# Appendix: Limits and scaling of intensity borrowing from a nearby bright state

## A.1 Model and dimensionless groups

A dark electronic state $|D\rangle$ ($S_1$) lies an energy $E>0$ below a bright state $|B\rangle$ ($S_2$). They are coupled by one non-totally symmetric harmonic mode with coordinate $q=(a+a^\dagger)/\sqrt2$. Its vibrational quantum is $w$ in both uncoupled states and in the ground state $|G\rangle$. With energies measured from the uncoupled level $|D,0\rangle$,

$$H=w\,a^\dagger a+E\,|B\rangle\langle B|+\lambda q\,\big(|D\rangle\langle B|+|B\rangle\langle D|\big),\qquad\lambda>0.\tag{A1}$$

The transition moment from $|G\rangle$ is zero to $|D\rangle$ and a constant $\mu$ to $|B\rangle$. Since $q$ changes the vibrational number by one, $H$ splits into two tridiagonal chains,

$$|D,0\rangle,\ |B,1\rangle,\ |D,2\rangle,\dots\qquad\text{and}\qquad|B,0\rangle,\ |D,1\rangle,\ |B,2\rangle,\dots$$

with the element $\lambda\sqrt{n/2}$ between members $n-1$ and $n$. Let $\psi_0$ be the lowest level of the first chain. Let $\psi_1$ be the level of the second chain that derives from $|D,1\rangle$: the lowest for $E\ge w$, the second lowest for $E<w$. Their energies are $\varepsilon_0$ and $\varepsilon_1$.

Absorption starts from $|G,0\rangle$ and emission from $\psi_0$. The true origin, which connects these two levels, is forbidden because $\psi_0$ contains no $|B,0\rangle$. The false origins are $|G,0\rangle\to\psi_1$ and $\psi_0\to|G,1\rangle$. Their line strengths, in units of $|\mu|^2$ and without photon-frequency factors, are

$$f_a=|\langle B,0|\psi_1\rangle|^2,\qquad f_e=|\langle B,1|\psi_0\rangle|^2 .$$

The absorption line lies $\Omega=\varepsilon_1-\varepsilon_0$ above the true origin, and the emission line lies $w$ below it. Mirror symmetry of this pair means $R\equiv f_a/f_e=1$ and $\Omega=w$.

The Hamiltonian contains three energies, so $f_a$, $f_e$ and $\Omega/w$ depend on two ratios. Any two of the following serve:

$$x=\frac wE,\qquad \ell=\frac\lambda w,\qquad g=\frac{2\lambda^2}{wE}=2\ell^2x .$$

## A.2 Weak coupling

In first-order perturbation theory, $|D,1\rangle$ acquires $|B,0\rangle$ across the gap $E-w$, whereas $|D,0\rangle$ acquires $|B,1\rangle$ across the gap $E+w$. Both matrix elements are $\lambda/\sqrt2$, so to order $\lambda^2$

$$f_a^{(2)}=\frac{\lambda^2/2}{(E-w)^2},\qquad f_e^{(2)}=\frac{\lambda^2/2}{(E+w)^2},\qquad R_0=\left(\frac{1+x}{1-x}\right)^2 .\tag{A2}$$

The ratio $R_0$ exceeds one and is independent of $\lambda$: this asymmetry persists however weak the coupling. The second-order energies of the dark levels and their spacing are

$$\varepsilon_n=nw-\frac{\lambda^2}{2}\left[\frac{n}{E-w}+\frac{n+1}{E+w}\right],\qquad\Omega^{(2)}=w-\frac{\lambda^2E}{E^2-w^2}.\tag{A3}$$

For the next order, set the amplitude of the parent dark level to one. In $\psi_1$, the amplitude of $|B,0\rangle$ is $-(\lambda/\sqrt2)/(E-\varepsilon_1)$, and that of $|B,2\rangle$ is $-\lambda/(E+w)$ to leading order. In $\psi_0$, eliminating $|D,2\rangle$ gives $|B,1\rangle$ the amplitude $-(\lambda/\sqrt2)/(E+w-\varepsilon_0-\lambda^2/2w)$. Inserting (A3), normalising and expanding gives

$$\frac{f_a}{f_a^{(2)}}=1-\frac{3\lambda^2}{2(E-w)^2}-\frac{2\lambda^2}{E^2-w^2}-\frac{\lambda^2}{(E+w)^2}+O(\lambda^4),\tag{A4}$$

$$\frac{f_e}{f_e^{(2)}}=1+\frac{\lambda^2}{w(E+w)}-\frac{3\lambda^2}{2(E+w)^2}+O(\lambda^4).\tag{A5}$$

These corrections are small when $\lambda\ll|E-w|$ and $\lambda^2\ll w(E+w)$, which defines the weak-coupling range.

## A.3 Large gap: the Herzberg–Teller limit

At fixed $q$, the lower electronic eigenstate is $\cos\theta\,|D\rangle-\sin\theta\,|B\rangle$ with $\tan2\theta=2\lambda q/E$. Its transition moment is $-\mu\lambda q/E$ to first order in $q$. With unchanged vibrational functions, $|\langle1|q|0\rangle|^2=1/2$ gives both lines the Herzberg–Teller strength

$$f_{\rm HT}=\frac{\lambda^2}{2E^2}.$$

Now let $x\to0$ at fixed $\ell$. Each further factor $\lambda^2$ in the perturbation series brings at least one denominator of order $E$, and hence a factor $x$. Equations (A2)–(A5) therefore contain all terms of first order in $x$:

$$\frac{f_a}{f_{\rm HT}}\simeq1+2x,\qquad\frac{f_e}{f_{\rm HT}}\simeq1+(\ell^2-2)x,\qquad\frac{\Omega}{w}\simeq1-\ell^2x,$$

$$R=1+(4-\ell^2)\,x+O(x^2).\tag{A6}$$

The Herzberg–Teller result thus requires $g\ll1$ as well as $w\ll E$. The nonadiabatic term $4x$ favours absorption, and the term $-\ell^2x=-g/2$ favours emission. They cancel at $\lambda=2w$, where the strengths agree to first order in $x$ while $\Omega$ still differs from $w$.

## A.4 Increasing coupling at small $x$

Let $x\to0$ at fixed $g$. The derivative coupling obeys $d\theta/dq\le\lambda/E=\sqrt{gx/2}\to0$, so the motion follows the lower adiabatic potential,

$$\frac{V}{w}=\frac{q^2}{2}+\frac{1-\sqrt{1+2gxq^2}}{2x}=\frac{1-g}{2}\,q^2+\frac{g^2x}{4}\,q^4-\dots\tag{A7}$$

**Softened well, $g<1$.** The harmonic term gives $\Omega=sw$ with $s=\sqrt{1-g}$. The two lowest vibrational functions are $\chi_0=(s/\pi)^{1/4}e^{-sq^2/2}$ and $\chi_1=\sqrt{2s}\,q\chi_0$. Gaussian integration with the ground-state functions gives $|\langle\chi_1|q|0\rangle|^2=4s^{3/2}/(1+s)^3$ and $|\langle1|q|\chi_0\rangle|^2=4s^{1/2}/(1+s)^3$. Hence

$$f_a=f_{\rm HT}\left(\frac{2\sqrt s}{1+s}\right)^3,\qquad f_e=\frac{f_a}{s},\qquad R=\sqrt{1-g}.\tag{A8}$$

The expansion $R\simeq1-g/2$ identifies the second contribution in (A6) as the effect of mode softening.

**Crossover, $g\approx1$.** Substituting $q=x^{-1/6}y$ turns the vibrational Hamiltonian with the quartic potential (A7) into

$$w\,x^{1/3}\left[-\frac12\frac{d^2}{dy^2}+\frac{1-g}{2x^{2/3}}\,y^2+\frac{g^2}{4}\,y^4\right].$$

The crossover therefore has a width $|1-g|\sim x^{2/3}$, and (A8) requires $1-g\gg x^{2/3}$. At $g=1$ the spacing scales as $\Omega\propto w\,x^{1/3}$.

**Double well, $g-1\gg x^{2/3}$.** The full potential (A7) has minima at $q=\pm\ell\sqrt{1-g^{-2}}$, where $\sqrt{1+2gxq^2}=g$. The quantum within each well is $w\sqrt{1-g^{-2}}$. The strength summed over all emission lines equals the bright weight of $\psi_0$, which is $\sin^2\theta$ at the minima:

$$\sin^2\theta=\frac12\left(1-\frac1g\right).$$

Borrowing thus saturates at one half for $g\to\infty$.

## A.5 Resonance, $x\approx1$

For $|E-w|\ll w$ and $\lambda\ll w$, the levels $|D,1\rangle$ and $|B,0\rangle$ form a two-level system. Coupling to $|B,2\rangle$ lowers $|D,1\rangle$ by $\lambda^2/(E+w)$, so the detuning is $\delta=E-w+\lambda^2/(E+w)$. Diagonalisation gives a doublet split by $\sqrt{\delta^2+2\lambda^2}$. For $E\ge w$ its lower member is $\psi_1$, with

$$f_a=\frac12\left(1-\frac{\delta}{\sqrt{\delta^2+2\lambda^2}}\right).\tag{A9}$$

For $\delta\gg\lambda$ this becomes $(\lambda^2/2\delta^2)(1-3\lambda^2/2\delta^2)$, which reproduces the first correction in (A4). For $\delta\ll\lambda$ it becomes $1/2-\delta/(2\sqrt2\,\lambda)$. The crossover lies at $\delta\approx\sqrt2\,\lambda$.

Emission has no resonant denominator, and $f_e\simeq\ell^2/8$ at $E=w$. The pole of $R_0$ is therefore replaced by the finite value $R\simeq4/\ell^2$.

## A.6 Small gap, $x\gg1$

For $\ell\ll1$, expanding (A2) and (A3) in $1/x$ gives

$$f_{a,e}\simeq\frac{\ell^2}{2}\left(1\pm\frac2x\right),\qquad R\simeq1+\frac4x,\qquad\frac\Omega w\simeq1+\frac{\ell^2}{x},$$

with the upper sign for absorption. The strengths are now set by $\lambda/w$ instead of $\lambda/E$, and the spacing exceeds $w$.

At $E=0$ both chains become the same displaced oscillator, with Huang–Rhys factor $S=\ell^2/2$. Then $f_a=f_e=Se^{-S}$ and $\Omega=w$ for any $\lambda$. The false origins are thus mirror images in both limits $x\to0$ and $x\to\infty$ at fixed $\ell$.

## A.7 Numbers for a model aromatic molecule

Take a model polycyclic aromatic molecule with an assumed $S_1$–$S_2$ gap of 3000 cm⁻¹ and an assumed coupling $\lambda$ of 300 cm⁻¹, energies being quoted as wavenumbers. Its Herzberg–Teller strength is 0.00500 for every $w$. The leading-order crossovers lie at the following mode quanta:

- The double well sets in below $w=2\lambda^2/E$, or 60 cm⁻¹.
- The two terms of (A6) cancel at $w=\lambda/2$, or 150 cm⁻¹.
- Resonance extends about $\sqrt2\,\lambda$, or 424 cm⁻¹, to either side of $w=E$.

The table treats four assumed quanta, one mode at a time. The values of $f_a$, $f_e$, $R$ and $\Omega$ come from diagonalising (A1) with 30 states per chain.

| $w$ (cm⁻¹) | $x$ | $g$ | $f_a$ | $f_e$ | $R$ | $R_0$ | $\Omega$ (cm⁻¹) | $\Omega^{(2)}$ (cm⁻¹) |
|---|---|---|---|---|---|---|---|---|
| 100 | 0.0333 | 0.600 | 0.00476 | 0.00655 | 0.728 | 1.14 | 65.1 | 70.0 |
| 500 | 0.167 | 0.120 | 0.00684 | 0.00383 | 1.79 | 1.96 | 469.1 | 469.1 |
| 1500 | 0.500 | 0.0400 | 0.0183 | 0.00224 | 8.19 | 9 | 1461.0 | 1460.0 |
| 3000 | 1 | 0.0200 | 0.482 | 0.00125 | 385 | pole | 2788.0 | pole |

In the first row $\lambda>2w$, and emission is the stronger line although $R_0>1$. The softening formula (A8) gives this direction of asymmetry, with a ratio of 0.632.

In the second row, (A2) gives $f_a^{(2)}$ = 0.00720 and $f_e^{(2)}$ = 0.00367. The corrections (A4) and (A5) change these to 0.00684 and 0.00382, both within one percent of the diagonalisation. In the second and third rows the Herzberg–Teller strength lies below $f_a$ and above $f_e$.

The plot below follows $R$ as $w$ varies between the double-well and resonance regions, at fixed $E$ = 3000 cm⁻¹ and $\lambda$ = 300 cm⁻¹, and compares the diagonalisation with (A2) and (A8). For large quanta absorption is the stronger line, and $R$ rises with $R_0$ while staying below it. For small quanta mode softening takes over: $R$ crosses one close to $w=\lambda/2$, as (A6) predicts, and then falls in the manner of $\sqrt{1-g}$, a reversal that $R_0$ misses.

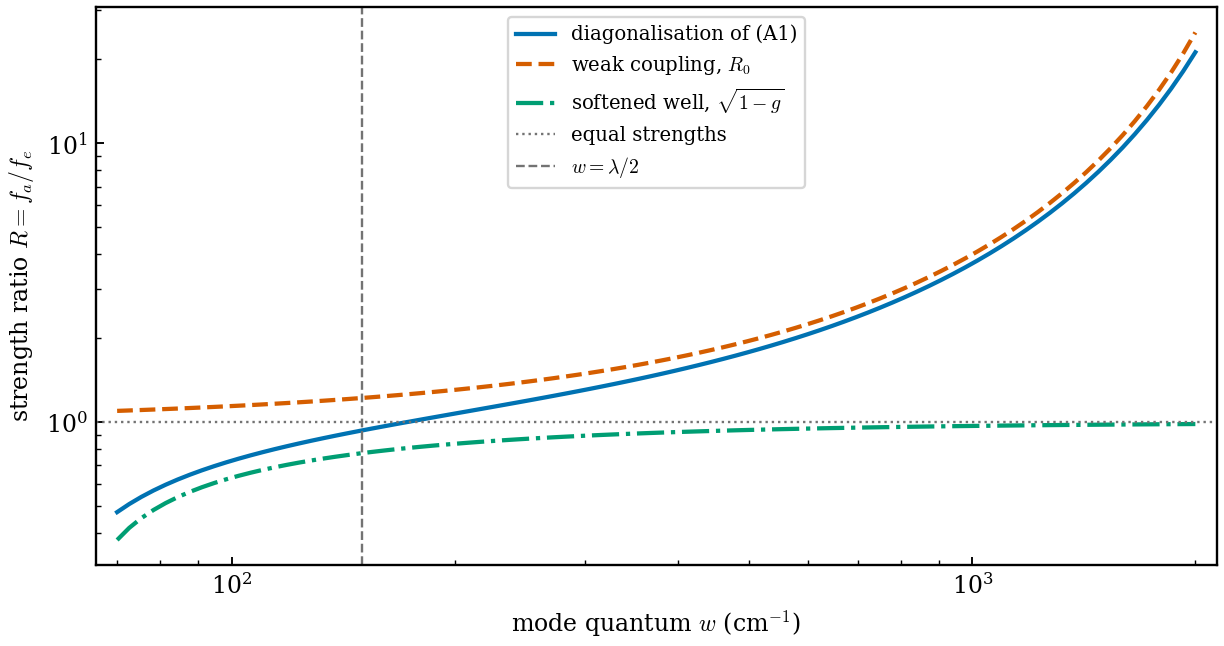

In the resonant fourth row, (A9) gives $f_a$ = 0.482, again within one percent of the diagonalisation, and the limiting ratio $4/\ell^2$ is 400.